\section{The asymmetric Hubbard dimer and its density functional}

\subsection{Model and conventions}

Two electrons occupy two orthonormal orbitals, one on each of the sites $i=1,2$. With $c_{i\sigma}^\dagger$ creating an electron of spin $\sigma$ on site $i$, $\hat n_{i\sigma}=c_{i\sigma}^\dagger c_{i\sigma}$ and $\hat n_i=\hat n_{i\uparrow}+\hat n_{i\downarrow}$, the Hamiltonian is
\begin{equation}
\hat H=\hat T+U\hat D+v_1\hat n_1+v_2\hat n_2 ,
\end{equation}
where the kinetic energy and the double occupancy are
\begin{equation}
\hat T=-t\sum_\sigma\bigl(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\bigr),
\qquad
\hat D=\sum_i\hat n_{i\uparrow}\hat n_{i\downarrow}.
\end{equation}
We take $t>0$ and $U\ge0$ and consider the ground state. A common shift of the site potentials adds a constant to the energy, so we set $v_1+v_2=0$. The occupations $n_i=\langle\hat n_i\rangle$ play the part of the density. Since $n_1+n_2=2$, one number fixes them. We define
\begin{equation}
\Delta v=v_2-v_1,\qquad \Delta n=n_2-n_1,\qquad
\rho=\frac{\Delta n}{2},\qquad r=\sqrt{1-\rho^2},
\end{equation}
with $-1\le\rho\le1$. Then $n_1=1-\rho$, $n_2=1+\rho$, and the external potential energy is $\Delta v\,\rho$.

\subsection{Ground-state energy}

The two-electron space has six dimensions and splits into three triplet and three singlet states. In the triplet $c_{1\uparrow}^\dagger c_{2\uparrow}^\dagger|0\rangle$ the Pauli principle blocks hopping and each site holds one electron, so $\hat T$, $\hat D$ and $\hat n_2-\hat n_1$ annihilate it. These operators commute with spin rotations and therefore annihilate all three triplets, whose energy is zero. For the singlets we choose
\begin{equation}
\begin{aligned}
|11\rangle&=c_{1\uparrow}^\dagger c_{1\downarrow}^\dagger|0\rangle,\qquad
|22\rangle=c_{2\uparrow}^\dagger c_{2\downarrow}^\dagger|0\rangle,\\
|S\rangle&=\frac{1}{\sqrt2}\bigl(c_{1\uparrow}^\dagger c_{2\downarrow}^\dagger+c_{2\uparrow}^\dagger c_{1\downarrow}^\dagger\bigr)|0\rangle .
\end{aligned}
\end{equation}
Moving either electron off a doubly occupied site produces one of the two terms of $|S\rangle$, so $\hat T|11\rangle=\hat T|22\rangle=-\sqrt2\,t\,|S\rangle$. In the order $|11\rangle,|S\rangle,|22\rangle$,
\begin{equation}
H=\begin{pmatrix}
U-\Delta v&-\sqrt2\,t&0\\
-\sqrt2\,t&0&-\sqrt2\,t\\
0&-\sqrt2\,t&U+\Delta v
\end{pmatrix}.
\label{eq:hd-matrix}
\end{equation}
The nonzero off-diagonal elements are negative and connect all three states. By the Perron--Frobenius theorem the lowest eigenvalue $E_0$ is nondegenerate, and its eigenvector can be chosen with strictly positive components. The state $|S\rangle$ has mean energy zero but is not an eigenvector, so $E_0<0$ by the variational principle. The ground state is thus a singlet.

Expanding the determinant gives
\begin{equation}
\det(E-H)=E(E-U+\Delta v)(E-U-\Delta v)-2t^2(E-U-\Delta v)-2t^2(E-U+\Delta v),
\end{equation}
and the singlet energies solve
\begin{equation}
E\bigl[(E-U)^2-\Delta v^2\bigr]=4t^2(E-U).
\label{eq:hd-cubic}
\end{equation}
The shift $E=2U/3+z$ removes the quadratic term:
\begin{equation}
z^3-\frac{w^2}{3}\,z+\frac{2U}{27}\bigl(U^2-9\Delta v^2+18t^2\bigr)=0,
\qquad w=\sqrt{U^2+3\Delta v^2+12t^2}.
\end{equation}
With $z=-(2w/3)\cos\theta$, the identity $4\cos^3\theta-3\cos\theta=\cos3\theta$ turns the first two terms into $-(2w^3/27)\cos3\theta$. The lowest root has the largest $\cos\theta$, which the principal branch of the inverse cosine supplies:
\begin{equation}
E_0=\frac23\,(U-w\cos\theta),\qquad
\theta=\frac13\arccos\frac{U(U^2-9\Delta v^2+18t^2)}{w^3}.
\label{eq:hd-energy}
\end{equation}
The Hellmann--Feynman theorem gives $\rho=\partial E_0/\partial\Delta v$. Implicit differentiation of Eq.~\eqref{eq:hd-cubic} then yields the ground-state density,
\begin{equation}
\rho=\frac{2E_0\,\Delta v}{(E_0-U)(3E_0-U)-\Delta v^2-4t^2}.
\label{eq:hd-density}
\end{equation}
The denominator is the slope of $\det(E-H)$ at its lowest root, which is simple, and is therefore positive. Hence $\Delta n$ and $\Delta v$ have opposite signs.

\subsection{The constrained search}

The Levy functional is the minimum over normalized two-electron states of given density,
\begin{equation}
F(\rho)=\min_{\Psi\to\rho}\langle\Psi|\hat T+U\hat D|\Psi\rangle,
\qquad
E_0=\min_\rho\bigl[F(\rho)+\Delta v\,\rho\bigr],
\label{eq:hd-levy}
\end{equation}
the second relation being the variational principle carried out in two stages. Write a general state as $a_1|11\rangle+b|S\rangle+a_2|22\rangle$ plus a triplet part. Its expectation values are
\begin{equation}
\rho=|a_2|^2-|a_1|^2,\qquad D=|a_1|^2+|a_2|^2,\qquad
T=-2\sqrt2\,t\,\mathrm{Re}\bigl[b^*(a_1+a_2)\bigr].
\end{equation}
Replacing the amplitudes by their moduli and transferring the triplet weight to $|S\rangle$ leaves $\rho$ and $D$ unchanged and does not raise $T$. It therefore suffices to search over singlets with $a_1,b,a_2\ge0$.

Normalization and the density leave one free parameter, which we take to be $y=(a_1+a_2)^2$. From $\rho=(a_2-a_1)\sqrt y$ we obtain
\begin{equation}
a_1=\frac{y-\rho}{2\sqrt y},\qquad a_2=\frac{y+\rho}{2\sqrt y},\qquad
D(y)=\frac12\Bigl(y+\frac{\rho^2}{y}\Bigr),\qquad b^2=1-D(y).
\label{eq:hd-amplitudes}
\end{equation}
Because $2b^2y=2y-y^2-\rho^2=r^2-(1-y)^2$, the kinetic energy is
\begin{equation}
T(y)=-2t\sqrt{r^2-(1-y)^2}.
\label{eq:hd-kinetic}
\end{equation}
The conditions $a_1,a_2\ge0$ require $y\ge|\rho|$, and $b^2\ge0$ requires $1-r\le y\le1+r$. Since $|\rho|+r\ge1$, the result is
\begin{equation}
F(\rho)=\min_{|\rho|\le y\le1+r}f(y),\qquad
f(y)=\frac U2\Bigl(y+\frac{\rho^2}{y}\Bigr)-2t\sqrt{r^2-(1-y)^2}.
\label{eq:hd-F}
\end{equation}
At $\rho=0$ the term $\rho^2/y$ is read as zero, including at $y=0$. At $|\rho|=1$ the interval shrinks to $y=1$ and $F=U$.

Let $|\rho|<1$ and $U>0$. Inside the interval $T''>0$ and $D''\ge0$, so $f$ is strictly convex. Its slope is negative as $y$ approaches $|\rho|$ and equals $Ur^2/2>0$ at $y=1$. There is thus a unique minimizer $y_*$, with $|\rho|<y_*<1$, determined by
\begin{equation}
\frac U2\Bigl(1-\frac{\rho^2}{y_*^2}\Bigr)=\frac{2t\,(1-y_*)}{\sqrt{r^2-(1-y_*)^2}}.
\label{eq:hd-stationary}
\end{equation}
As $f''>0$, the implicit function theorem makes $y_*$, and with it $F$, smooth in $\rho$. The ground state has positive amplitudes and hence $|\rho|<1$, so the minimum over $\rho$ in Eq.~\eqref{eq:hd-levy} is a stationary point. The variation of $y_*$ drops out of $dF/d\rho$ because $f'(y_*)=0$, leaving
\begin{equation}
\Delta v=-\frac{dF}{d\rho}
=-\rho\left[\frac{U}{y_*}+\frac{2t}{\sqrt{r^2-(1-y_*)^2}}\right].
\end{equation}
The density determines the potential, which is the Hohenberg--Kohn theorem for this model.

\subsection{Kohn--Sham quantities}

The noninteracting kinetic energy $T_s$ is $F$ at $U=0$. Equation~\eqref{eq:hd-kinetic} is lowest at $y=1$, so
\begin{equation}
T_s=-2tr=-t\sqrt{4-\Delta n^2}.
\label{eq:hd-Ts}
\end{equation}
At $y=1$ the amplitudes are $a_1=\phi_1^2$, $a_2=\phi_2^2$ and $b=\sqrt2\,\phi_1\phi_2$, with $\phi_i=\sqrt{n_i/2}$. This state is the Kohn--Sham determinant, in which both electrons occupy the orbital $(\phi_1,\phi_2)$. For $|\rho|<1$ the orbital has to satisfy
\begin{equation}
\begin{pmatrix}-\Delta v_s/2&-t\\-t&\Delta v_s/2\end{pmatrix}
\begin{pmatrix}\phi_1\\ \phi_2\end{pmatrix}
=\varepsilon\begin{pmatrix}\phi_1\\ \phi_2\end{pmatrix}.
\end{equation}
Divide each row by its own component of the orbital and use $\phi_2/\phi_1=(1+\rho)/r$ and $\phi_1/\phi_2=(1-\rho)/r$. The sum of the two equations gives $\varepsilon=-t/r$, the lower eigenvalue of the traceless matrix. Their difference gives the Kohn--Sham potential,
\begin{equation}
\Delta v_s=-\frac{2t\rho}{r}=-\frac{2t\,\Delta n}{\sqrt{4-\Delta n^2}}.
\end{equation}
It equals $-dT_s/d\rho$, and its magnitude diverges as $|\Delta n|\to2$.

The Hartree-exchange energy is defined as the interaction energy of the Kohn--Sham determinant:
\begin{equation}
E_{\mathrm{Hx}}=UD(1)=\frac U2\,(1+\rho^2)=\frac U2\Bigl(1+\frac{\Delta n^2}{4}\Bigr).
\label{eq:hd-Hx}
\end{equation}
With the convention $E_{\mathrm H}=(U/2)(n_1^2+n_2^2)=U(1+\rho^2)$ for the Hartree part, the exchange energy is $E_{\mathrm x}=-E_{\mathrm H}/2$. The correlation energy is the remainder,
\begin{equation}
E_{\mathrm c}=F-T_s-E_{\mathrm{Hx}}=f(y_*)-f(1)\le0 .
\label{eq:hd-Ec}
\end{equation}
It consists of a kinetic part $T_{\mathrm c}=T(y_*)-T_s\ge0$ and an interaction part $U_{\mathrm c}=U[D(y_*)-D(1)]\le0$.

\subsection{Weak interaction}

Fix $t$ and $|\rho|<1$, and put $y=1+x$. At $U=0$ the minimum lies at $x=0$ with curvature $2t/r>0$, so by the implicit function theorem it moves by $x=O(U/t)$. Expanding the two terms of Eq.~\eqref{eq:hd-F},
\begin{equation}
f(1+x)-f(1)=\frac{Ur^2}{2}\,x+\frac tr\,x^2+O(Ux^2)+O(tx^4).
\end{equation}
The displayed terms are minimized by $x=-Ur^3/(4t)$, where they contribute $-U^2r^5/(8t)$ and $+U^2r^5/(16t)$. The remainders are of third and fourth order in $U$. Therefore
\begin{equation}
E_{\mathrm c}=-\frac{U^2}{16t}\Bigl(1-\frac{\Delta n^2}{4}\Bigr)^{5/2}+O\!\left(\frac{U^3}{t^2}\right),
\label{eq:hd-weak}
\end{equation}
and $F=T_s+E_{\mathrm{Hx}}$ through first order in $U$.

\subsection{Strong interaction}

Completing the square in Eq.~\eqref{eq:hd-amplitudes} gives
\begin{equation}
D(y)=|\rho|+\frac{(y-|\rho|)^2}{2y},
\label{eq:hd-square}
\end{equation}
so the least double occupancy compatible with the density is $|\rho|$. Bounding $D$ and $T$ separately gives a lower bound on $F$, and the trial value $y=|\rho|$ gives an upper bound:
\begin{equation}
U|\rho|-2tr\;\le\;F\;\le\;U|\rho|-2t\sqrt{2|\rho|(1-|\rho|)} .
\label{eq:hd-bounds}
\end{equation}
Both bounds lie within $2t$ of $U|\rho|$. Hence, uniformly in the density,
\begin{equation}
\lim_{U/t\to\infty}\frac FU=\frac{|\Delta n|}{2}.
\end{equation}
The limit has a kink at $\Delta n=0$, although $F$ is smooth there at finite $U/t$.

The term of order $t$ follows from the same inequalities. Since $F\le U|\rho|$, $T(y_*)\ge-2t$ and $y_*\le1$, Eq.~\eqref{eq:hd-square} implies $(y_*-|\rho|)^2\le4t/U$, so that $y_*\to|\rho|$. Moreover $T(y_*)\le F-U|\rho|\le T(|\rho|)$, and $T(y)$ is continuous. At fixed $t$ and $\Delta n$, therefore,
\begin{equation}
\lim_{U\to\infty}\Bigl(F-\frac{U|\Delta n|}{2}\Bigr)=-t\sqrt{2|\Delta n|\,(2-|\Delta n|)} .
\end{equation}
Subtracting Eqs.~\eqref{eq:hd-Ts} and \eqref{eq:hd-Hx} from the bounds \eqref{eq:hd-bounds} gives the corresponding statements for correlation:
\begin{equation}
E_{\mathrm c}\ge-\frac U2\,(1-|\rho|)^2,\qquad
\lim_{U/t\to\infty}\frac{E_{\mathrm c}}{U}=-\frac12\,(1-|\rho|)^2 .
\label{eq:hd-Ecbound}
\end{equation}

Correlation is strongest at equal occupations and vanishes as both electrons move onto one site, as the figure shows for the even function $E_{\mathrm c}/U$, obtained from Eq.~\eqref{eq:hd-F} and plotted against $|\rho|$ at $U/t=2$, $5$, $10$ and $50$. With increasing $U/t$ the curves approach the limit $-(1-|\rho|)^2/2$ from above. Each starts with zero slope at $\rho=0$, over a range that narrows as $U/t$ grows, whereas the limit rises linearly from $-1/2$, which is the kink at $\Delta n=0$ seen from one side.

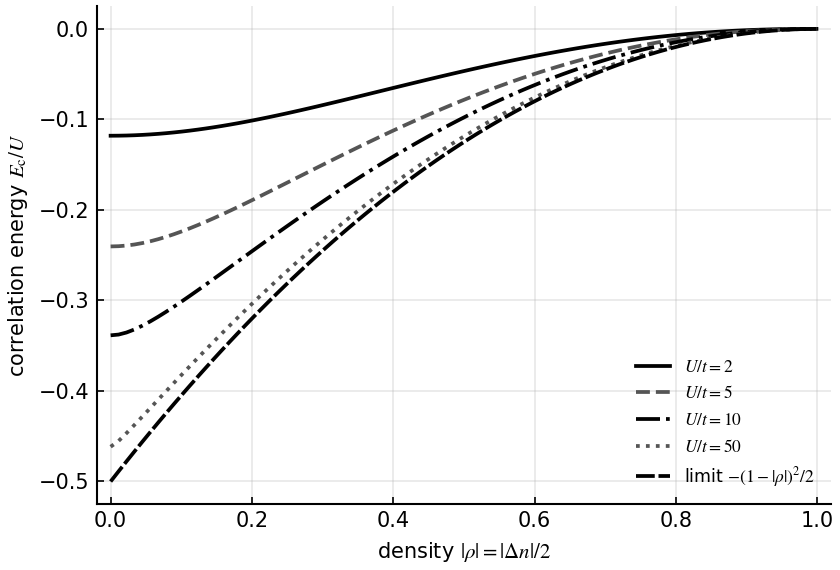

\subsection{Illustration: a model of stretched H$_2$}

Represent H$_2$ by one orbital on each nucleus. The nuclei are equivalent, so $\Delta v=0$, and we describe the stretched bond by $U/t=10$. The numbers below are electronic energies of this model in units of $t$.

Equation~\eqref{eq:hd-density} gives $\rho=0$. With $\Omega=\sqrt{U^2+16t^2}$, Eq.~\eqref{eq:hd-stationary} is solved by $1-y_*=U/\Omega$, and thus
\begin{equation}
D=\frac12\Bigl(1-\frac U\Omega\Bigr),\qquad T=-\frac{8t^2}{\Omega},\qquad
E_0=F=T+UD=\frac{U-\Omega}{2}.
\end{equation}
This is also the lowest root of Eq.~\eqref{eq:hd-cubic}, which here factorizes as $(E-U)[E(E-U)-4t^2]=0$. Expanding $\Omega$ in $t/U$ gives $E_0=-4t^2/U+O(t^4/U^3)$, and so
\begin{equation}
E_{\mathrm c}=2t-\frac\Omega2=-\frac U2+2t-\frac{4t^2}{U}+O\!\left(\frac{t^4}{U^3}\right).
\label{eq:hd-symmetric}
\end{equation}
At the chosen ratio $\Omega=10.77\,t$, and the unexpanded formulas give:
\begin{center}
\begin{tabular}{lr}
\hline
Quantity & Value$/t$\\
\hline
Kohn--Sham kinetic energy $T_s$ & $-2.000$\\
Hartree-exchange energy $E_{\mathrm{Hx}}$ & $5.000$\\
Correlation energy $E_{\mathrm c}$ & $-3.385$\\
\quad kinetic part $T_{\mathrm c}$ & $1.257$\\
\quad interaction part $U_{\mathrm c}$ & $-4.642$\\
Ground-state energy $E_0$ & $-0.385$\\
\hline
\end{tabular}
\end{center}

The weak-interaction term of Eq.~\eqref{eq:hd-weak} would give $E_{\mathrm c}=-6.25\,t$, which violates the bound $E_{\mathrm c}\ge-U/2$ of Eq.~\eqref{eq:hd-Ecbound}. The three terms of Eq.~\eqref{eq:hd-symmetric} give $-3.400\,t$, which differs from the tabulated value by 0.44 per cent.

The Kohn--Sham determinant has the same occupations as the ground state, but its double occupancy is $1/2$, against $D=0.0358$. Its mean energy, $T_s+E_{\mathrm{Hx}}=3.000\,t$, lies above the zero energy of two uncoupled, singly occupied sites. Correlation lowers the interaction energy by $4.642\,t$ at a kinetic cost of $1.257\,t$, and so brings the singlet to $0.385\,t$ below both the uncoupled sites and the triplet.